# Loss of a compound MX under an X₂ beam

**Conventions.** The solid MX vaporises into vacuum by

$$\mathrm{MX(s)\rightleftharpoons M(g)+\tfrac12 X_2(g)},\qquad K=p_M\,p_{X_2}^{1/2}.$$

$K$ carries the dimension pressure$^{3/2}$. If a dimensionless constant $K^\circ$ refers to the standard pressure $p^\circ$, then $K=K^\circ (p^\circ)^{3/2}$. Fluxes are numbers per area and time. $J$ counts M atoms leaving; $F$ counts X₂ molecules arriving.

**Premises.**

- The vapour is ideal, and M and X₂ are its sole species.
- The surface has temperature $T$ and MX has unit activity.
- Condensation and evaporation coefficients are 1, for the beam molecules too.
- Emitted molecules do not return, and no M arrives from outside.
- The solid keeps the composition MX, and no second condensed phase forms.

## Problem 1. Emission from the surface

A species of molecular mass $m$ would be in equilibrium with the surface at pressure $p$. Find the flux the surface emits into vacuum.

**Solution.** First take the surface in contact with that equilibrium vapour. Its number density is $p/k_BT$. With $v$ the velocity component towards the surface, the arriving flux is

$$\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv .$$

The integral of $v\,e^{-mv^2/2k_BT}$ is $k_BT/m$. Hence

$$\text{arriving flux}=\frac{p}{\sqrt{2\pi m k_BT}} .$$

Every arriving molecule condenses, because the coefficient is 1. At equilibrium the emitted flux equals the condensing flux. Emission is set by the temperature and composition of the surface, so it stays the same when the vapour is removed:

$$J=\frac{p_M}{\sqrt{2\pi m_M k_BT}},\qquad E=\frac{p_{X_2}}{\sqrt{2\pi m_{X_2}k_BT}} .$$

$E$ is the emitted flux of X₂ molecules. The pressures $p_M$ and $p_{X_2}$ describe the state of the surface; they are not pressures of a gas standing above it. Local equilibrium means that they satisfy $p_M\,p_{X_2}^{1/2}=K$.

## Problem 2. Atom balance with a beam

An X₂ flux $F$ strikes the surface. Find $E$ in terms of $F$ and $J$ in the steady state. Does the beam deposit X?

**Solution.** Per area and time the solid loses

- M atoms: $J$;
- X atoms: $2E-2F$.

The composition stays MX, so the two losses are equal:

$$J=2(E-F)\quad\Longrightarrow\quad E=F+\tfrac12J .$$

The factor $\tfrac12$ enters because each molecule X₂ carries two X atoms. Since $J>0$, $E>F$: the surface returns as many X₂ molecules as it receives, plus those formed from the decomposing solid. The beam deposits no net X. It acts by raising $p_{X_2}$ at the surface, which lowers $p_M$ through $K$.

## Problem 3. The loss law

(a) Combine Problems 1 and 2 into one equation for $J$. (b) Show that it has one positive solution. (c) Show that the surface relaxes to it, if $p_{X_2}$ rises with the excess of X in the surface.

**Solution.** (a) Express the pressures by fluxes:

$$p_M=J\,(2\pi m_Mk_BT)^{1/2},\qquad p_{X_2}^{1/2}=E^{1/2}(2\pi m_{X_2}k_BT)^{1/4}.$$

Their product is $K$, so

$$J\,E^{1/2}=k,\qquad k=\frac{K}{(2\pi k_BT)^{3/4}\,m_M^{1/2}\,m_{X_2}^{1/4}} .$$

Insert $E=F+J/2$ and square:

$$\boxed{J^2\left(F+\tfrac12J\right)=k^2}$$

$k$ has the dimension flux$^{3/2}$, as the left side requires.

(b) For $J\ge0$ and $F\ge0$ the left side grows strictly from 0 without bound. It passes $k^2>0$ once.

(c) Off the steady state, $J=k/\sqrt E$ still holds by local equilibrium. The excess of X over M in the surface then changes at the rate

$$g(E)=J-2(E-F)=\frac{k}{\sqrt E}-2E+2F .$$

$g$ falls strictly with $E$ and vanishes at the steady value. If $E$ is too small, $g>0$: X accumulates, $p_{X_2}$ rises, and $E$ rises. If $E$ is too large, $g<0$ and $E$ falls. Both deviations decay.

## Problem 4. Free vaporisation as the unit of loss

(a) Find the loss $J_0$ without a beam. (b) Write the law in units of $J_0$. (c) Find the beam flux that holds the loss at a chosen $J<J_0$.

**Solution.** (a) With $F=0$ the law reads $J_0^3/2=k^2$:

$$J_0=(2k^2)^{1/3}.$$

The balance $J_0=2E$ then fixes the pressure ratio at the surface, $p_M/p_{X_2}=2\sqrt{m_M/m_{X_2}}$.

(b) Put $j=J/J_0$ and $f=2F/J_0$. The left side becomes $\tfrac12J_0^3\,j^2(f+j)$, and $k^2=\tfrac12J_0^3$. Therefore

$$j^2(f+j)=1 .$$

Masses, temperature and $K$ enter through $J_0$ alone. The unit of beam flux is $J_0/2$, the X₂ flux that the freely vaporising solid emits.

(c) The law is linear in $F$:

$$F=\frac{k^2}{J^2}-\frac J2,\qquad\text{or}\qquad f=\frac1{j^2}-j .$$

The design question needs no cubic root. As $j\to0$ the required $f$ grows without bound, so a finite beam leaves a finite loss.

## Problem 5. The bound $k/\sqrt F$

(a) Show that $J<k/\sqrt F$ for $F>0$, and that the ratio of the two tends to 1 at large $F$. (b) From which flux on does the bound exceed $J$ by at most 1 %? (c) How far can the smaller of $J_0$ and $k/\sqrt F$ lie above $J$?

**Solution.** (a) Rearrange the law and use $2k^2=J_0^3$:

$$J^2F=k^2-\tfrac12J^3=k^2\left[1-\left(\frac J{J_0}\right)^3\right],$$

$$J=\frac{k}{\sqrt F}\,\sqrt{1-\left(\frac J{J_0}\right)^3}\;<\;\frac k{\sqrt F}.$$

The bound itself forces $J\to0$ as $F\to\infty$. The root then tends to 1, which proves the limit. In this limit a fourfold beam halves the loss.

(b) Let the bound exceed $J$ by the fraction $\varepsilon$. Then $(1-j^3)^{-1/2}=1+\varepsilon$, so

$$j^3=1-\frac1{(1+\varepsilon)^2}.$$

For $\varepsilon$ = 1 % this gives $j$ = 0.270. Problem 4(c) then gives $F/J_0=f/2$ = 6.72. A larger $F$ lowers $j$ and with it the excess, so the condition holds from this flux upwards.

(c) Since $J$ falls with $F$, $J\le J_0$. The two bounds cross where $k^2/F=J_0^2$, at $F=J_0/2$. Consider $r=J/\min(J_0,\,k/\sqrt F)$:

- for $F\le J_0/2$, $r=j$, which falls with $F$;
- for $F\ge J_0/2$, $r=\sqrt{1-j^3}$, which rises with $F$.

So $r$ is least at the crossing, where $f=1$ and $j^3+j^2=1$. The root is $j$ = 0.755. The smaller bound is therefore at most 1.32 times the loss, whatever the flux.

The loss lies furthest below the smaller bound at the kink, $f=1$, and approaches it towards weak and strong beams. Both are plotted in units of $J_0$ against $f=2F/J_0$ on logarithmic axes, so the vertical gap shows their ratio. In these units the curves hold for any masses, temperature and $K$.

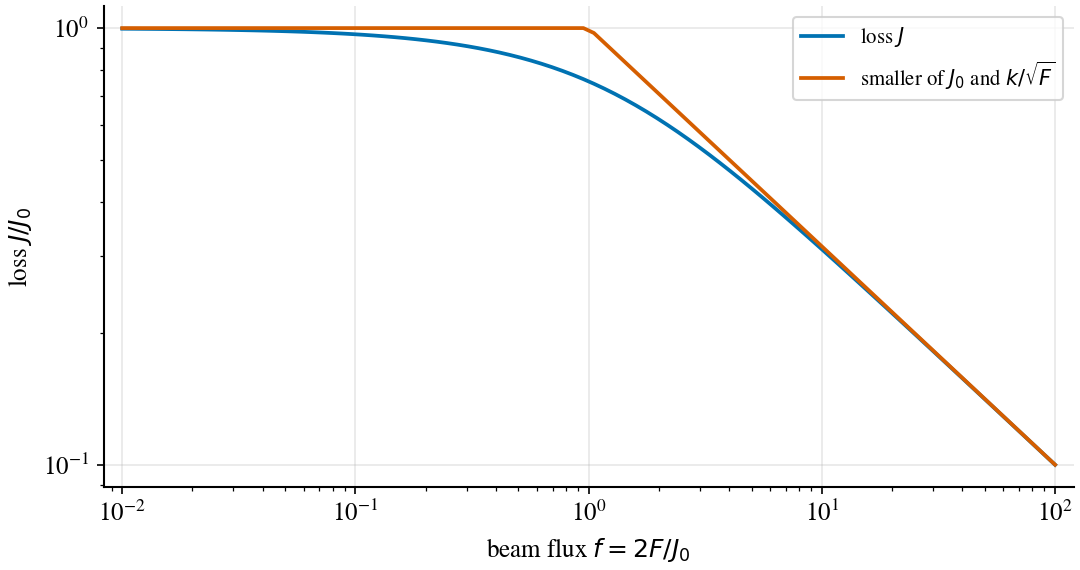

## Problem 6. Sensitivity to beam and temperature

(a) How many M atoms does one additional X₂ molecule save? (b) With $F$ fixed, find the apparent activation energy $E_a=-k_B\,d\ln J/d(1/T)$. Let $\Delta H$ be the reaction enthalpy per formula unit MX.

**Solution.** (a) Differentiate $F=k^2/J^2-J/2$ at fixed $k$:

$$\frac{dF}{dJ}=-\frac{2k^2}{J^3}-\frac12=-\frac{2F+J}{J}-\frac12=-\frac{4F+3J}{2J},$$

$$-\frac{dJ}{dF}=\frac{2J}{4F+3J}.$$

At $F=0$ one molecule saves $\tfrac23$ of an atom. The saving per molecule falls as $F$ rises, because $F/J$ rises.

(b) Take the logarithm, $\ln k=\ln J+\tfrac12\ln(F+J/2)$, and differentiate at fixed $F$:

$$\frac{d\ln k}{d\ln J}=1+\frac{J}{4F+2J}\quad\Longrightarrow\quad s\equiv\frac{d\ln J}{d\ln k}=\frac{4F+2J}{4F+3J}.$$

The van 't Hoff equation gives $-k_B\,d\ln K/d(1/T)=\Delta H$. The factor $T^{-3/4}$ in $k$ contributes $-\tfrac34k_BT$. Hence

$$E_a=s\left(\Delta H-\tfrac34k_BT\right).$$

$s$ rises from $\tfrac23$ at $F=0$ towards 1 at large $F$. The beam lowers the loss and, for $\Delta H>\tfrac34k_BT$, raises its apparent activation energy.

## Problem 7. Zinc selenide under a Se₂ beam

A model ZnSe film is held at 800 K for 600 s. The masses are 65.38 amu for Zn and 157.94 amu for Se₂. Three parameters are assumed:

- equilibrium constant at this temperature, $K$ = 5 × 10⁻⁷ $\mathrm{Pa^{3/2}}$;
- density of formula units, $n$ = 2 × 10²² $\mathrm{cm^{-3}}$;
- reaction enthalpy, constant in temperature, $\Delta H$ = 3.8 eV per formula unit.

The results below belong to this model. The film is thick enough to stay continuous.

(a) Find the thickness lost without a beam. (b) Find the loss under a Se₂ flux of 1 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$, and under a tenth and ten times this flux. (c) Which flux limits the lost thickness to 1 nm? (d) With the middle flux on, how much hotter may the film be before it loses as much as the bare film at 800 K?

**Solution.** (a) With $m_M=m_{\mathrm{Zn}}$ and $m_{X_2}=m_{\mathrm{Se_2}}$,

$$J_0=(2k^2)^{1/3},\qquad d_0=\frac{J_0t}{n}.$$

The free loss is $J_0$ = 7.89 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$. The film loses $d_0$ = 23.7 nm.

(b) For each flux, form $f=2F/J_0$, solve $j^2(f+j)=1$ for its positive root, and set $J=jJ_0$. Fluxes are in $\mathrm{cm^{-2}\,s^{-1}}$.

| $F$ | $J$ | $k/\sqrt F$ | thickness lost (nm) |
|---|---|---|---|
| 1 × 10¹⁴ | 4.48 × 10¹³ | 4.96 × 10¹³ | 13.4 |
| 1 × 10¹⁵ | 1.56 × 10¹³ | 1.57 × 10¹³ | 4.69 |
| 1 × 10¹⁶ | 4.96 × 10¹² | 4.96 × 10¹² | 1.49 |

The middle flux divides the free loss by 5.05. There the bound exceeds $J$ by 0.39 %; at a tenth of the flux it does so by 11 %.

As a check, the surface pressures at the middle flux are $p_{\mathrm{Zn}}$ = 1.36 × 10⁻⁵ Pa and $p_{\mathrm{Se_2}}$ = 0.00136 Pa. Their combination $p_{\mathrm{Zn}}\,p_{\mathrm{Se_2}}^{1/2}$ returns the assumed $K$.

(c) The permitted loss is $J=nd/t$ = 3.33 × 10¹² $\mathrm{cm^{-2}\,s^{-1}}$, which is below $J_0$. Problem 4(c) gives

$$F=\frac{k^2}{J^2}-\frac J2 .$$

The required Se₂ flux is 2.21 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$.

(d) Call the higher temperature $T_2$. The loss there must equal $J_0(T)$, so the law demands

$$k(T_2)^2=J_0^2\left(F+\tfrac12J_0\right)=k(T)^2\left(1+\frac{2F}{J_0}\right).$$

With constant $\Delta H$ and $x=T_2/T$, the logarithm reads

$$\frac{\Delta H}{k_BT}\left(1-\frac1x\right)-\frac34\ln x=\frac12\ln\left(1+\frac{2F}{J_0}\right).$$

Its root gives $T_2$ = 824.8 K, a margin of 24.8 K. At 800 K the apparent activation energy is 2.50 eV without the beam and 3.73 eV with it, by Problem 6(b).